# Electron temperature and capacitance from the voltage noise of a floating dot

## Data

A floating metal dot of diameter 500 nm sits on silicon nitride over a grounded substrate, in a chlorine plasma. I want its capacitance $C$ and the electron temperature $T_e$ (in volts). The readings, made for this exercise, are the ion current density $J$, the rms voltage fluctuation $\sigma$ and the decay time $\tau$ of the voltage autocovariance.

| Run | $J$ (mA/cm²) | $\sigma$ (mV) | $\tau$ (ms) |
|---|---|---|---|
| 1 | 0.5 | 28.5 | 1.81 |
| 2 | 1.5 | 27.6 | 0.642 |
| 3 | 4.5 | 28.2 | 0.209 |

The relative standard errors are $s_\sigma$ = 2 % and $s_\tau$ = 4 %, independent for each reading. The three values of $J$ share one independent calibration error, $s_J$ = 10 %. I treat the dot's top area $A$ as free of error.

## Model

My premises are these:

- $C$ and $T_e$ are the same in all runs, and each run is stationary.
- Singly charged positive ions arrive independently at a rate $\lambda=I/e$, where $I=JA$ does not depend on the dot voltage $V$ and $e$ is the elementary charge.
- Maxwellian electrons arrive independently, and the dot stays retarding for them. Their rate is $\lambda\exp(x/T_e)$, with $x=V-V_f$ taken before the arrival and $V_f$ the voltage at which the two rates are equal.
- There is no negative-ion current, electron emission or leakage through the nitride, and the readout adds neither noise nor capacitance.

Each arrival moves $x$ by $\pm q$, with $q=e/C$. I take $\delta=q/T_e\ll1$ and check this after the inversion.

**Variance.** In the steady state no net probability flows between neighbouring charge states:

$$\lambda P(x)=\lambda\exp\left(\frac{x+q}{T_e}\right)P(x+q).$$

The rate $\lambda$ cancels, and substitution confirms the solution

$$P(x)\propto\exp\left[-\frac{(x+q/2)^2}{2qT_e}\right].$$

This is a Gaussian on a lattice of spacing $q$. By Poisson summation, its moments differ from those of the continuous Gaussian by terms carrying the factor $\exp(-2\pi^2/\delta)$. For $\delta\ll1$ the mean of $x$ is therefore $-q/2$, and

$$\sigma^2=qT_e=\frac{eT_e}{C},$$

independent of the plasma flux. The variance fixes the ratio $T_e/C$, so I need a second relation.

**Decay time.** Let $y=\exp(-x/T_e)$. An ion multiplies $y$ by $\exp(-\delta)$. An electron, arriving at the rate $\lambda/y$, multiplies it by $\exp\delta$. Adding the two contributions gives

$$\frac{d\langle y\rangle}{dt}=-\lambda\,[1-\exp(-\delta)]\,[\langle y\rangle-\exp\delta].$$

This holds from any initial state, so the autocovariance of $y$ decays at the rate $\lambda[1-\exp(-\delta)]$. Since $\sigma/T_e=\sqrt\delta$ is small, $y\approx1-x/T_e$. To leading order the voltage autocovariance is then $\sigma^2\exp(-|t|/\tau)$, with

$$\tau=\frac{1}{\lambda\delta}=\frac{CT_e}{I}.$$

## Inversion

The model predicts $\sigma\propto J^0$ and $\tau\propto J^{-1}$. The exponents between runs 1 and 3 have standard errors $\sqrt2\,s/\ln(J_3/J_1)$, where $s$ is $s_\sigma$ or $s_\tau$. I find -0.005 ± 0.013 for $\sigma$ and -0.982 ± 0.026 for $\tau$. Each is within one standard error of its prediction.

Least squares on the logarithms gives the geometric means over the $N=3$ runs: $\bar\sigma$ = 28.1 mV, and $K=\overline{I\tau}$ with $K/e$ = 1.15 × 10⁴. The residuals give $\chi^2$ = 2.6 for 4 degrees of freedom. Solving $\bar\sigma^2=eT_e/C$ and $K=CT_e$,

$$T_e=\bar\sigma\sqrt{K/e},\qquad C=\frac{\sqrt{eK}}{\bar\sigma}.$$

These give $T_e$ = 3.01 V and $C$ = 0.611 fF. One charge moves the dot by $q$ = 0.262 mV, and $\delta=e/K$ = 8.7 × 10⁻⁵, so the premise $\delta\ll1$ is met.

## How the errors carry through

To first order in the errors,

$$\Delta\ln T_e=\Delta\ln\bar\sigma+\tfrac12\Delta\ln K,\qquad \Delta\ln C=-\Delta\ln\bar\sigma+\tfrac12\Delta\ln K.$$

The two terms are independent. Averaging reduces the reading errors but leaves the shared calibration error, so their variances are

$$u^2=\frac{s_\sigma^2}{N},\qquad w^2=\frac14\left(\frac{s_\tau^2}{N}+s_J^2\right).$$

Here $u$ = 1.15 % and $w$ = 5.13 %. Both parameters have the relative error $\sqrt{u^2+w^2}$ = 5.3 %, and their correlation coefficient is

$$\rho=\frac{w^2-u^2}{w^2+u^2},$$

which equals 0.90. My result is

**$T_e$ = 3.01 ± 0.16 V and $C$ = 0.611 ± 0.032 fF.**

In the ratio $T_e/C$ the factor $K$ cancels, leaving a relative error $2u$ = 2.3 % with no contribution from the current calibration. For the separate parameters, more runs would lower the error no further than $s_J/2$ = 5.0 %. To improve them substantially I have to calibrate $J$ better.

The relative standard error is plotted against the number of runs $N$, with $s_\sigma$ = 2 %, $s_\tau$ = 4 % and $s_J$ = 10 % held fixed. For $T_e$ or $C$ alone, the error $\sqrt{u^2+w^2}$ is already close to the calibration floor $s_J/2$ at my $N=3$. The error $2u$ of the ratio $T_e/C$ has no such floor and keeps falling as $1/\sqrt{N}$.

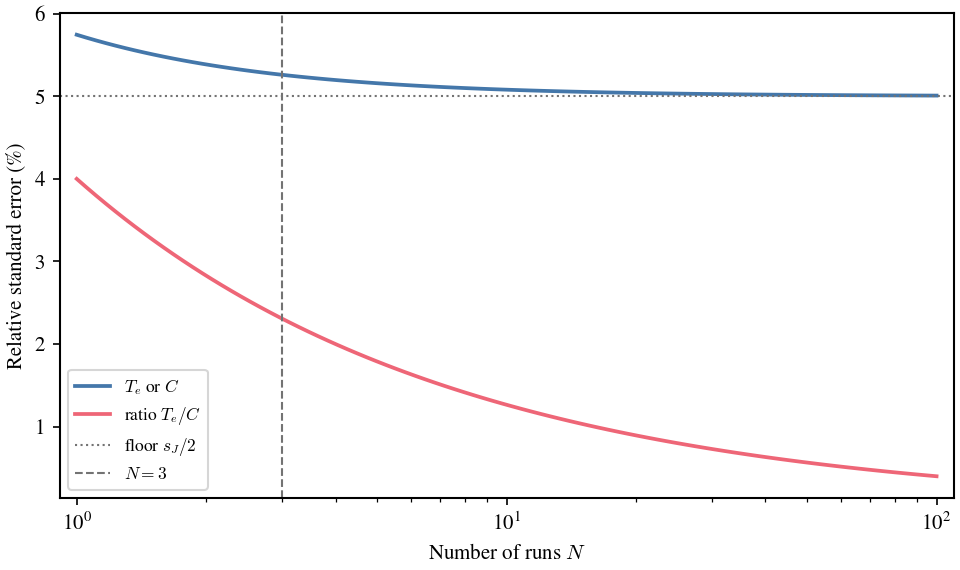

## Field in the dielectric

I model the dot as a parallel-plate capacitor with an assumed relative permittivity $\varepsilon_r$ = 7. The model's dielectric thickness is then $d=\varepsilon_r\varepsilon_0A/C$ = 19.9 nm, and its rms field fluctuation is

$$E_{\rm rms}=\frac{\bar\sigma}{d}=\frac{\sqrt{eK}}{\varepsilon_r\varepsilon_0A}.$$

The voltage amplitude cancels, so at fixed $\varepsilon_r$ the relative error is $w$. The model gives $E_{\rm rms}$ = 14.1 ± 0.7 kV/cm, the same at all three fluxes.